# Appendix: Analyticity of the Dirac resolvent in $1/c$

## A.1 Premises

The Hilbert space is $\mathcal H=\mathcal H_+\oplus\mathcal H_-$. With $\beta=\mathrm{diag}(1,-1)$, the operators $P_\pm=(1\pm\beta)/2$ project on the upper (large) and lower (small) components. Scalar products are antilinear in the first argument. The mass $m>0$ and two operators $Q$ and $V$ are held fixed while $c$ varies, and we write $\epsilon=1/c$ and $\lambda=1/c^2$.

**Premise 1.** $Q$ is self-adjoint on a domain $\mathcal D$ that $\beta$ leaves invariant, and $Q\beta=-\beta Q$. Hence

$$Q=\begin{pmatrix}0&D^\dagger\\ D&0\end{pmatrix}$$

with $D$ closed and densely defined. In three dimensions $Q=\boldsymbol\alpha\cdot\boldsymbol\pi$ and $D=\boldsymbol\sigma\cdot\boldsymbol\pi$, where $\boldsymbol\pi=\mathbf p-q\mathbf A$ for a charge $q$ in SI units.

**Premise 2.** $V$ is symmetric on $\mathcal D$ and commutes with $\beta$, so that $V=\mathrm{diag}(V_+,V_-)$. It is relatively bounded by $Q$: there are constants $b_0,b_1$ with

$$\|Vu\|\le b_1\|Qu\|+b_0\|u\|,\qquad u\in\mathcal D .$$

With the graph norm $(\|u\|^2+\|Qu\|^2)^{1/2}$, the domain $\mathcal D$ is a Hilbert space, and $Q$ and $V$ are bounded maps from $\mathcal D$ to $\mathcal H$.

The Dirac and Pauli operators are

$$H=H_0+V,\qquad H_0=cQ+mc^2\beta,\qquad H_{\rm P}=\frac{D^\dagger D}{2m}+V_+ ,$$

the last acting in $\mathcal H_+$. By the Kato–Rellich theorem, $H$ is self-adjoint on $\mathcal D$ for $c>b_1$, which we assume for real $c$. For $u\in\mathrm{dom}(D^\dagger D)$ we have $\|Du\|^2\le\|u\|\,\|D^\dagger Du\|$, and so

$$\|Du\|\le\delta\|D^\dagger Du\|+\frac{\|u\|}{4\delta}$$

for every $\delta>0$. Thus $V_+$ has relative bound zero with respect to $D^\dagger D$, and the same theorem makes $H_{\rm P}$ self-adjoint on $\mathrm{dom}(D^\dagger D)$. Its resolvent is $R(z)=(H_{\rm P}-z)^{-1}$. An operator function is called norm-holomorphic where it is locally the sum of a power series that converges in operator norm.

## A.2 The resolvent without potential

Anticommutation gives $H_0^2=c^2Q^2+m^2c^4$. On $\mathrm{dom}(Q^2)$, therefore,

$$(H_0-mc^2-z)(H_0+mc^2+z)=2mc^2\left[\frac{Q^2}{2m}-z-\frac{z^2}{2mc^2}\right].$$

For nonreal $z$ both factors on the left are invertible, because $H_0$ is self-adjoint. The second factor equals $2mc^2P_++cQ+z$, so

$$(H_0-mc^2-z)^{-1}=\left[P_++\frac{cQ+z}{2mc^2}\right]\left[\frac{Q^2}{2m}-z-\frac{z^2}{2mc^2}\right]^{-1}.\tag{1}$$

With $G=(Q^2/2m-z)^{-1}$, the last factor is the geometric series $G\sum_{n\ge0}(\epsilon^2z^2G/2m)^n$, which converges for $|\epsilon|^2|z|^2\|G\|<2m$. The first factor is a polynomial in $\epsilon$, and $QG$ is bounded. Hence (1) is norm-holomorphic near $\epsilon=0$, where it takes the value $P_+G$.

## A.3 Rescaling the small component

With the potential included,

$$H-mc^2-z=\begin{pmatrix}V_+-z&cD^\dagger\\ cD&V_--z-2mc^2\end{pmatrix}.$$

Multiplication on both sides by $N=P_++\epsilon P_-$ removes the positive powers of $c$:

$$N(H-mc^2-z)N=M(\lambda,z)=M_0(z)+\lambda(V-z)P_- ,\tag{2}$$

where

$$M_0(z)=\begin{pmatrix}V_+-z&D^\dagger\\ D&-2m\end{pmatrix}.$$

The operator $M$ is linear in $\lambda$ and has the fixed domain $\mathcal D$.

**Lemma.** If $z$ lies in the resolvent set of $H_{\rm P}$, then $M_0(z)$ has an inverse $W(z)$ that is bounded from $\mathcal H$ to $\mathcal D$.

*Injectivity.* Let $M_0u=0$ with $u=(u_+,u_-)\in\mathcal D$. The lower row gives $u_-=Du_+/2m$, so $u_+\in\mathrm{dom}(D^\dagger D)$. Eliminating $u_-$ from the upper row gives $(H_{\rm P}-z)u_+=0$, and hence $u=0$.

*Surjectivity.* For a right-hand side $(f_+,0)$, substitution shows that a solution in $\mathcal D$ is

$$u=\left(Rf_+,\ \frac{DRf_+}{2m}\right).\tag{3}$$

For a general $f=(f_+,f_-)$, put $k=(1+DD^\dagger)^{-1}f_-$ and $\tilde u=(D^\dagger k,\,-k/2m)$, which belongs to $\mathcal D$. The lower component of $M_0\tilde u$ is $DD^\dagger k+k=f_-$. The remainder $f-M_0\tilde u$ thus has no lower component and is covered by (3).

*Boundedness.* $M_0$ is a bounded bijection from $\mathcal D$ to $\mathcal H$, so the bounded inverse theorem completes the proof.

Since $Q$ and $V$ are symmetric, $W(z)^\dagger=W(\bar z)$. This relation and (3) give three blocks of the inverse:

$$W_{++}=R(z),\qquad W_{-+}=\frac{DR(z)}{2m},\qquad W_{+-}=\frac{[DR(\bar z)]^\dagger}{2m}.\tag{4}$$

## A.4 The full resolvent

Define $K(z)=(V-z)P_-W(z)$. It is bounded on $\mathcal H$, because $W$ maps $\mathcal H$ boundedly into $\mathcal D$ and $V$ maps $\mathcal D$ boundedly into $\mathcal H$. Equation (2) reads $M=(1+\lambda K)M_0$, so for $|\lambda|\,\|K\|<1$ the Neumann series gives

$$M^{-1}=W\sum_{n=0}^\infty(-\lambda K)^n.\tag{5}$$

For $\epsilon\ne0$ the operator $N$ is a bijection of both $\mathcal H$ and $\mathcal D$. Inverting (2) yields

$$(H-mc^2-z)^{-1}=(P_++\epsilon P_-)\,W\sum_{n=0}^\infty(-\epsilon^2K)^n\,(P_++\epsilon P_-).\tag{6}$$

**Theorem 1.** Under Premises 1 and 2, and for $z$ in the resolvent set of $H_{\rm P}$, the Dirac resolvent extends to a norm-holomorphic function of $\epsilon=1/c$ in the disc $|\epsilon|^2\|K(z)\|<1$. Its diagonal blocks are even in $\epsilon$ and its off-diagonal blocks are odd.

Both statements are read off from (6). Inserting (4) gives the leading terms:

$$(H-mc^2-z)^{-1}=\begin{pmatrix}R(z)&0\\0&0\end{pmatrix}+\frac1{2mc}\begin{pmatrix}0&[DR(\bar z)]^\dagger\\ DR(z)&0\end{pmatrix}+O(c^{-2}).\tag{7}$$

The limit $c\to\infty$ is the Pauli resolvent times $P_+$, and it is reached in operator norm.

## A.5 Isolated nondegenerate eigenvalues

Let $E_0$ be an isolated nondegenerate eigenvalue of $H_{\rm P}$ with normalized eigenvector $\varphi$, and put $\Phi=(\varphi,0)$. Let $\Gamma$ be a counterclockwise circle about $E_0$ whose closed disc contains no other point of the spectrum of $H_{\rm P}$.

$M_0(z)$ is continuous in $z$, and inversion is continuous on bounded invertible operators. Hence $\|K(z)\|$ has a finite maximum on $\Gamma$, and (6) converges uniformly on $\Gamma$ for small $|\epsilon|$. The integral

$$\Pi(\epsilon)=-\frac1{2\pi i}\oint_\Gamma(H-mc^2-z)^{-1}\,dz$$

is therefore norm-holomorphic, and (7) gives $\Pi(0)=|\Phi\rangle\langle\Phi|$.

For small $\epsilon>0$, $\Pi(\epsilon)$ is the spectral projection of $H-mc^2$ for the interior of $\Gamma$. Two orthogonal projections whose difference has norm below one have the same rank. Thus for large $c$ the spectrum of $H-mc^2$ inside $\Gamma$ consists of a single nondegenerate eigenvalue $E$.

By the spectral theorem, an extra factor $z-E_0$ in the integrand turns $\Pi$ into $(E-E_0)\Pi$. Take the expectation value of both integrals in $\Phi$. Because $N\Phi=\Phi$, the outer factors of (6) drop out, leaving

$$E-E_0=\frac{\oint_\Gamma(z-E_0)\,g(\lambda,z)\,dz}{\oint_\Gamma g(\lambda,z)\,dz},\qquad g=\langle\Phi,M(\lambda,z)^{-1}\Phi\rangle.\tag{8}$$

By (5), numerator and denominator are holomorphic in $\lambda$. The denominator equals $-2\pi i$ at $\lambda=0$, so the quotient is holomorphic near that point. This proves the second result.

**Theorem 2.** Under Premises 1 and 2, an isolated nondegenerate Pauli eigenvalue $E_0$ is the limit of a nondegenerate eigenvalue $E$ of $H-mc^2$ that is holomorphic in $1/c^2$. The series $E=E_0+E_1/c^2+E_2/c^4+\dots$ converges for sufficiently large $c$.

To find $E_1$, put $\chi=D\varphi/2m$. Equation (3) gives $W(z)\Phi=(\varphi,\chi)/(E_0-z)$. With $W(z)^\dagger=W(\bar z)$, the first two terms of (5) become

$$g=\frac1{E_0-z}-\lambda\,\frac{\langle\chi,(V_--z)\chi\rangle}{(E_0-z)^2}+O(\lambda^2).$$

By the residue theorem the numerator of (8) is $-2\pi i\lambda\langle\chi,(V_--E_0)\chi\rangle+O(\lambda^2)$. Hence

$$E_1=\frac1{4m^2}\langle D\varphi,(V_--E_0)D\varphi\rangle.\tag{9}$$

No derivative of $V$ appears, so (9) applies to discontinuous potentials that satisfy Premise 2.

## A.6 Illustration: the one-dimensional square well

Take $\mathcal H_\pm=L^2(\mathbb R)$ and $D=p=-i\hbar\,d/dx$. Let $V_+=V_-$ equal $-V_0$ for $|x|<a$ and zero elsewhere, with $0<V_0<2mc^2$. The potential is bounded, so Premise 2 holds with $b_1=0$. The ground state of $H_{\rm P}=p^2/2m+V$ is isolated and nondegenerate, so Theorem 2 applies. Define

$$E_a=\frac{\hbar^2}{2ma^2},\qquad e=\frac E{E_a},\qquad v=\frac{V_0}{E_a},\qquad \eta=\frac{E_a}{2mc^2}=\left(\frac{\hbar}{2mca}\right)^2.$$

**Dirac eigenvalue.** In each region of constant $V$ the eigenvalue equation gives

$$u_-=\frac{c\,p\,u_+}{2mc^2+E-V},\qquad c^2p^2u_+=(E-V)(2mc^2+E-V)\,u_+ .$$

For $-V_0<E<0$ an even, normalizable $u_+$ is proportional to $\cos(\xi x/a)$ inside the well and to $\exp(-\zeta|x|/a)$ outside, where

$$\xi^2=(e+v)[1+\eta(e+v)],\qquad \zeta^2=-e(1+\eta e).$$

Functions in $\mathcal D$ are continuous, so $u_-/u_+$ must match at $x=a$. This requires $\xi\tan\xi/[1+\eta(e+v)]=\zeta/(1+\eta e)$. On the lowest branch, $0<\xi<\pi/2$, the condition is

$$F(e,\eta)=\xi-\arctan\frac{\zeta\,[1+\eta(e+v)]}{\xi\,(1+\eta e)}=0.\tag{10}$$

We write its root as $e=e_0+e_1\eta+e_2\eta^2+\dots$

**First coefficient from the Pauli state.** At $\eta=0$ we have $\xi_0^2+\zeta_0^2=v$, $\cos\xi_0=\xi_0/\sqrt v$ and $\sin\xi_0=\zeta_0/\sqrt v$. The Pauli state is $\varphi=C\cos(\xi_0x/a)$ inside and $C\cos\xi_0\exp[-\zeta_0(|x|/a-1)]$ outside. Normalization gives $aC^2=\zeta_0/(1+\zeta_0)$, and

$$a^2\int_{|x|<a}\varphi'^2dx=aC^2\xi_0^2\left(1-\frac{\zeta_0}v\right),\qquad a^2\int_{|x|>a}\varphi'^2dx=aC^2\xi_0^2\,\frac{\zeta_0}v .$$

The factor $V-E_0$ equals $-\xi_0^2E_a$ inside and $\zeta_0^2E_a$ outside. Equation (9) becomes $E_1/c^2=\eta a^2\int(V-E_0)\varphi'^2dx=\eta E_ae_1$, with

$$e_1=\frac{\zeta_0\,\xi_0^2\,(\zeta_0-\xi_0^2)}{1+\zeta_0}.\tag{11}$$

**Coefficients from the matching condition.** At $(e_0,0)$ the partial derivatives of (10) are

$$F_e=\frac{1+\zeta_0}{2\xi_0\zeta_0},\qquad F_\eta=\frac{\xi_0(\xi_0^2-\zeta_0)}2 .$$

Implicit differentiation gives $e_1=-F_\eta/F_e$, which reproduces (11). A second differentiation gives

$$e_2=-\frac{F_{\eta\eta}+2e_1F_{e\eta}+e_1^2F_{ee}}{2F_e}.\tag{12}$$

**Numbers.** Let $H$ describe a model two-band semiconductor channel, with band mass $m$, band velocity $c$ and gap $2mc^2$, in which a gate potential lowers both band edges by $V_0$. The assumed parameters are $m/m_e$ = 0.05, $c=c_0$ = 1.0 × 10⁶ m/s, $a$ = 5 nm and $V_0$ = 100 meV.

The model then has a gap of 569 meV, with $E_a$ = 30.48 meV and $v$ = 3.281. At $\eta=0$, equation (10) gives $\xi_0$ = 0.9915, $\zeta_0$ = 1.516 and $E_0$ = -70.0343 meV. The first correction is positive, since $\zeta_0>\xi_0^2$.

The table lists the numerical roots of (10) as $c$ is raised at fixed $m$, $a$ and $V_0$. Its last row contains $E_0$ and the coefficients (11) and (12).

| $c/c_0$ | $\eta$ | $E$ (meV) | $(e-e_0)/\eta$ | $(e-e_0-e_1\eta)/\eta^2$ |
|---|---|---|---|---|
| 1 | 0.0536 | -69.4944 | 0.3304 | 0.278 |
| 2 | 0.0134 | -69.9039 | 0.3191 | 0.265 |
| 4 | 0.00335 | -70.0019 | 0.3164 | 0.262 |
| 8 | 8.38 × 10⁻⁴ | -70.0262 | 0.3158 | 0.262 |
| $\infty$ | 0 | -70.0343 | 0.3155 | 0.261 |

The last two columns approach $e_1$ and $e_2$, as Theorem 2 requires: a term in $1/c$ would make the first of them diverge, and a term in $1/c^3$ the second. At $c=c_0$ the Dirac level lies 0.5399 meV above the Pauli level. The $1/c^2$ term contributes 0.5156 meV to this shift, and the $1/c^4$ term contributes 0.0229 meV.

The series of Theorem 2, cut off after the $1/c^2$ and the $1/c^4$ term, is compared in the figure with the root of (10) as a function of $\eta\propto1/c^2$, at fixed $m/m_e$ = 0.05, $a$ = 5 nm and $V_0$ = 100 meV. The Dirac level leaves the Pauli level linearly in $\eta$, with the slope $e_1E_a$ given by (11), and then bends upward. The $1/c^4$ term accounts for most of this bending, although the remainder grows toward $\eta=1/v$ = 0.305, where the gap has shrunk to $V_0$.

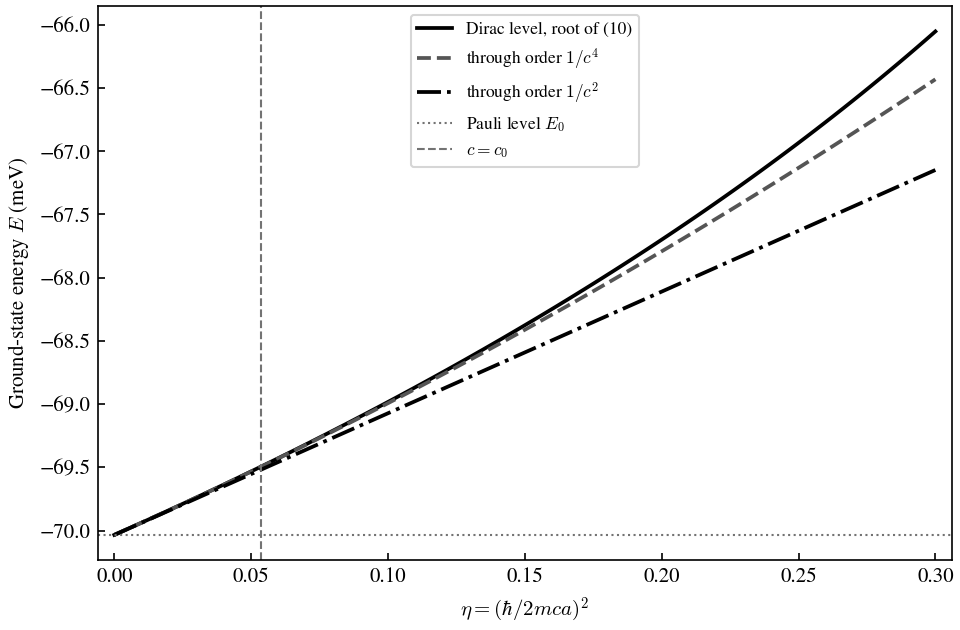

